# Choosing a load to widen a stacking-fault ribbon in silicon

**Need.** A dissociated screw dislocation in silicon has an unstressed ribbon about 4.6 nm wide, too narrow for comfortable measurement. Choose a shear stress that makes it at least twice as wide, but no more than four times, so that it stays clear of its neighbours. The load is applied hot, where the partials can move, and kept on during cooling to preserve the width.

**Setting.** The stress acts in the slip plane, perpendicular to the dislocation line. There it pushes on the opposite edge components of the two partials without driving the dislocation as a whole. The curves give equilibrium widths from a force balance in isotropic elasticity, with a fault energy $\gamma = 0.05$ J/m² and a partial Burgers vector $b_p = 0.222$ nm.

A common plan is to calibrate at a small load and scale up. At the left edge of the figure, this looks safe: the three sloping curves nearly merge. Follow the dashed line to a change of 100%, the load that proportional scaling prescribes for doubling the width. Then look straight up.

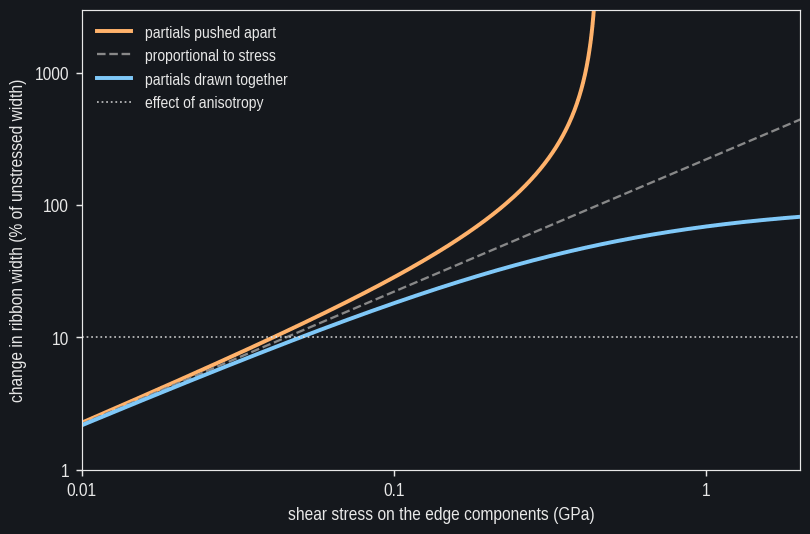

The orange curve leaves the frame almost exactly above that point. The load meant to double the ribbon is the load at which it has no equilibrium width at all.

The coincidence is exact in this model. Stress $\tau$ offsets part of the fault's pull, so the width follows

$$\frac{w}{w_0}=\frac{1}{1-\tau/\tau_c},\qquad \tau_c=\frac{2\gamma}{b_p}\approx0.45\ \text{GPa},$$

where $w_0$ is the unstressed width. For small loads the fractional change is $\tau/\tau_c$, and extending that rule to 100% lands on $\tau_c$. There the stress cancels the fault's pull completely, while the partials still repel each other.

**Choice.** The specification allows changes from 100% to 300%. Mark where the orange curve crosses these two levels: the midpoint of the two stresses is close to **0.28 GPa**. The predicted width is then

$$\frac{4.6\ \text{nm}}{1-0.28/0.45}\approx12\ \text{nm}.$$

**Margin.** The load may vary by **±0.05 GPa** and the ribbon stays within specification. Runaway lies 0.17 GPa above the chosen value.

That tolerance assumes the stated fault energy. With the load held exactly at 0.28 GPa, the specification is met for $\gamma$ between about 0.042 and 0.062 J/m². Errors in load and fault energy draw on the same margin, so they can't both use all of it.

Check the sign of the load before heating. Reversed, it puts the ribbon on the blue curve, which can never reach 100%: that would mean a ribbon of zero width.